Working notes: removal when chemistry and abrasion act in series

I express every rate as a thickness of metallic copper removed per unit time, averaged over the polished area. The chemical limit Rc is the removal rate when reacted material is detached the instant it forms. The mechanical limit Rm is the removal rate when every exposed site is already reacted. The actual removal rate is RR. Both limits are positive, finite and constant in time, and I write S = Rc + Rm for their sum.

My model has three premises. Copper leaves the surface by detachment of reacted material, with no direct dissolution and no abrasion of bare metal. Each detachment exposes a bare site. The two limits can be set independently of each other.

Problem 1. The series law

The surface consists of many equivalent sites, and each reacted site holds an assumed copper thickness b. A bare site reacts with probability Rc/b per unit time. A reacted site is detached with probability Rm/b per unit time. What are the steady reacted fraction θs and the steady removal rate?

Solution. I first check that these probabilities fit the definitions. If detachment is instantaneous, a site completes Rc/b cycles per unit time and loses b in each, which gives the rate Rc. If every site is reacted, detachments occur at Rm/b per site and remove b each, which gives Rm.

With a reacted fraction θ, bare sites are converted at the rate (1 − θ)Rc/b per site, and reacted sites are lost at the rate θRm/b. Hence

  b dθ/dt = Rc(1 − θ) − Rm θ.

In the steady state the right side vanishes, so

  θs = Rc/(Rc + Rm).

Copper leaves at the rate Rm θ. Inserting θs gives

  RR = Rc Rm/(Rc + Rm), or 1/RR = 1/Rc + 1/Rm.

The second form has a direct reading. A site waits on average b/Rc to react and then b/Rm to be detached. The waits follow one another, so the mean cycle lasts b/Rc + b/Rm and removes b. Dividing b by the cycle time returns the same RR, and b cancels.

The limits come out as defined: RR tends to Rc when Rm grows without bound, and to Rm when Rc does.

Problem 2. What the slower step alone tells me

Suppose I know the smaller of the two limits but not the larger. Between which values must RR lie?

Solution. I write m = min(Rc, Rm) and M = max(Rc, Rm). The series law is symmetric in its two limits, so RR = mM/(m + M) whichever step is the slower. I compare RR with m/2 and with m.

For the lower side,

  RR − m/2 = [2mM − m(m + M)]/[2(m + M)]
      = m(M − m)/[2(m + M)].

This is never negative, because M ≥ m. It is zero exactly when M = m.

For the upper side,

  m − RR = [m(m + M) − mM]/(m + M)
      = m²/(m + M).

This is positive for finite limits. Together,

  min(Rc, Rm)/2 ≤ RR < min(Rc, Rm).

The upper sign becomes an equality in the limit M → ∞, so the form with ≤ on both sides covers an infinitely fast second step as well. Neither bound can be tightened without information about M: the lower one is reached at M = m, and the upper one is approached as closely as I like by raising M.

To see how RR moves between the bounds, I set r = m/M, which lies between 0 and 1. Then

  RR/m = 1/(1 + r).

The ratio falls steadily from 1 towards 1/2 as the two steps approach each other in speed.

I can also turn the bound round. If RR is known and the limits are not, then

  RR < min(Rc, Rm) ≤ 2RR.

One removal rate therefore fixes the slower limit to within a factor of two, though it does not say which step is the slower.

Problem 3. The best division of a fixed sum

Now I hold S = Rc + Rm fixed and shift rate from one limit to the other. Which division gives the greatest removal, and how large is it?

Solution. I use the identity

  4 Rc Rm = (Rc + Rm)² − (Rc − Rm)².

Dividing by 4S turns the series law into

  RR = S/4 − (Rc − Rm)²/(4S).

The first term is fixed. The second subtracts a square, which vanishes when Rc = Rm and at no other division. So

  RR ≤ (Rc + Rm)/4, with equality exactly when Rc = Rm.

At the maximum each limit is S/2, and the removal rate is half of either limit, or one quarter of their sum.

At first sight this clashes with Problem 2, where equal limits put RR at its lower bound. The two statements hold different quantities fixed:

  – With the slower limit m fixed, equality means that the other step is as slow as it can be without becoming the slower one. RR is then smallest, at m/2.
  – With the sum S fixed, equality means that the slower limit is as large as it can be, namely S/2. RR is then greatest, at S/4.

Both descriptions give the same number at the balanced point, since m/2 = S/4 when m = S/2.

Problem 4. Start-up from a bare surface

The series law describes the steady state. If polishing starts at t = 0 with no reacted sites, how far does the removed thickness H(t) lag behind RR·t?

Solution. The balance from Problem 1 can be written as

  dθ/dt = (θs − θ)/τ, with τ = b/(Rc + Rm).

With θ(0) = 0 its solution is

  θ(t) = θs[1 − exp(−t/τ)].

The removed thickness is the time integral of Rm θ. Since Rm θs = RR,

  H(t) = RR{t − τ[1 − exp(−t/τ)]}.

The shortfall RR·t − H(t) starts at zero and rises towards RR·τ. Inserting τ gives

  RR·τ = b RR/(Rc + Rm) ≤ b/4,

where the last step is the bound of Problem 3. The start-up therefore costs less than a quarter of the thickness b held by one reacted site, whatever the two limits are.

For the time needed to remove a thickness H0, I set H(t) = H0 and get

  t = H0/RR + τ[1 − exp(−t/τ)].

So t lies between H0/RR and H0/RR + τ.

Problem 5. Raising one limit or both

(a) Which limit should receive a small increase? (b) Starting from Rc = Rm = R0, I can multiply one limit by g > 1, or divide the same total increase equally between the two. How do the results compare?

Solution. (a) Differentiating the series law gives

  ∂RR/∂Rc = Rm²/(Rc + Rm)²,
  ∂RR/∂Rm = Rc²/(Rc + Rm)².

Each derivative carries the square of the other limit. The same small increase is therefore worth more when it goes to the slower step, by the factor (M/m)². At balance both derivatives equal 1/4, which matches RR = S/4.

(b) Raising one limit to gR0 gives

  RR₁ = R0 g/(1 + g).

This exceeds the starting value R0/2 by the factor 2g/(1 + g), which stays below 2 for every finite g. The unchanged limit R0 is the ceiling, as Problem 2 requires.

Sharing the increase makes each limit R0(1 + g)/2. The sum is the same as before, and the limits are equal, so

  RR₂ = R0(1 + g)/4.

The difference is

  RR₂ − RR₁ = R0(g − 1)²/[4(1 + g)],

which is positive for g > 1. Sharing wins, in agreement with Problem 3.

Problem 6. A balanced copper slurry

I take a model copper slurry with Rc = 600 nm/min and Rm = 600 nm/min. I want (a) its removal rate and both bounds, (b) the effect of the limits being near these values and not exactly at them, (c) the time to remove 900 nm of copper, and (d) the gain from a doubled mechanical limit.

Solution. (a) The sum is S = 1200 nm/min, and the series law gives

  RR = 300 nm/min.

The slower-step bound allows values from 300 nm/min up to 600 nm/min. The slurry sits on the lower end, because its limits are equal. The same value is S/4, so no other division of this sum removes copper faster.

Read backwards, a removal rate of 300 nm/min by itself would place the slower limit above 300 nm/min and at or below 600 nm/min. The balanced slurry uses the top of that range.

(b) Let R0 be the common nominal limit, and let the two limits deviate from it in opposite directions by a fraction δ. Then Rc = R0(1 + δ) and Rm = R0(1 − δ), the sum stays at 2R0, and

  RR = (R0/2)(1 − δ²).

The first-order change cancels. For δ = 0.1 the limits are 660 and 540 nm/min, and RR = 297 nm/min. Exchanging the two limits gives the same rate.

If the sum is not held fixed, each limit may lie anywhere from R0(1 − δ) to R0(1 + δ). Both derivatives in Problem 5 are positive, so the extremes of RR occur when both limits are low or both are high:

  270 nm/min ≤ RR ≤ 330 nm/min.

A common shift thus enters in first order, while an opposite shift enters in second order.

(c) The steady estimate is H0/RR = 180 s. For the start-up I assume b = 0.5 nm of copper per reacted site. Then τ = 0.0250 s, and the removal time exceeds the steady estimate by less than this τ. The final shortfall in thickness is b/4 = 0.125 nm. Had I used the slower limit itself as the removal rate, I would have predicted 90 s, half the steady estimate.

(d) Under Preston's law, Rm = K p v with a constant coefficient K, pressure p and relative speed v. Doubling the product p v then doubles Rm, and I take Rc as unchanged by it. For comparison I divide the same total increase equally between the two limits. All rates are in nm/min:

  Starting slurry: Rc = 600, Rm = 600, sum = 1200, RR = 300
  Rm doubled: Rc = 600, Rm = 1200, sum = 1800, RR = 400
  Increase shared: Rc = 900, Rm = 900, sum = 1800, RR = 450

Doubling the mechanical limit multiplies the removal rate by 1.33, not by 2. Sharing the increase multiplies it by 1.50. With Rc left at 600 nm/min, no increase of p v can carry the model's removal rate to 600 nm/min or beyond.

The curves of RR, min(Rc, Rm)/2 and (Rc + Rm)/4 all meet at the balanced point, Rm = 600 nm/min. They are drawn against Rm, together with the upper bound min(Rc, Rm), for Rc fixed at 600 nm/min. To the right of the balanced point RR leaves its lower bound and keeps rising, but ever more slowly and always below Rc.

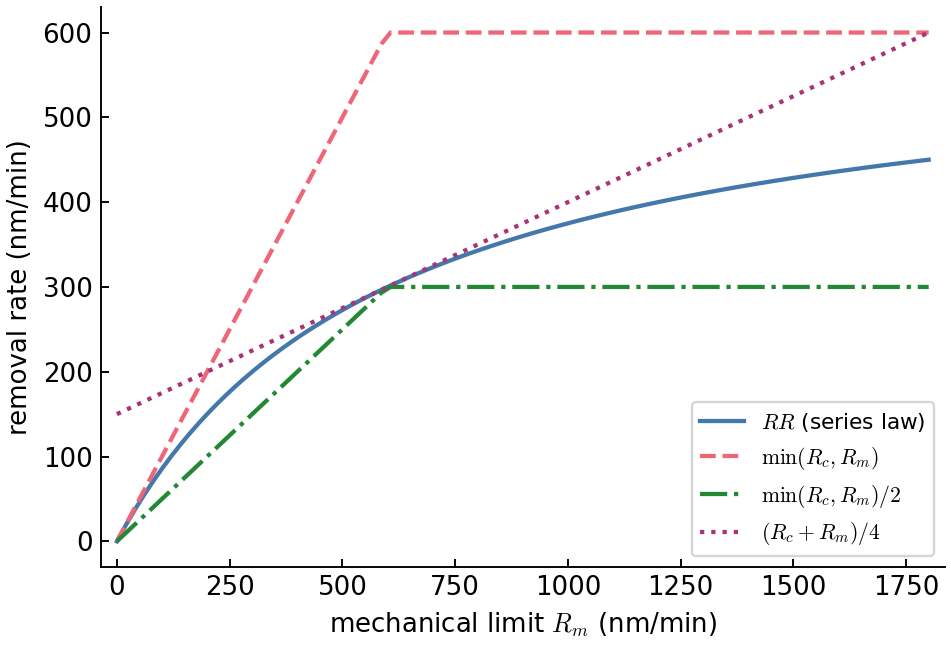

The result for the series model is therefore

  min(Rc, Rm)/2 ≤ RR ≤ min(Rc, Rm),
  RR ≤ (Rc + Rm)/4,

and the balanced slurry meets the first lower bound and the second upper bound at the same rate, 300 nm/min.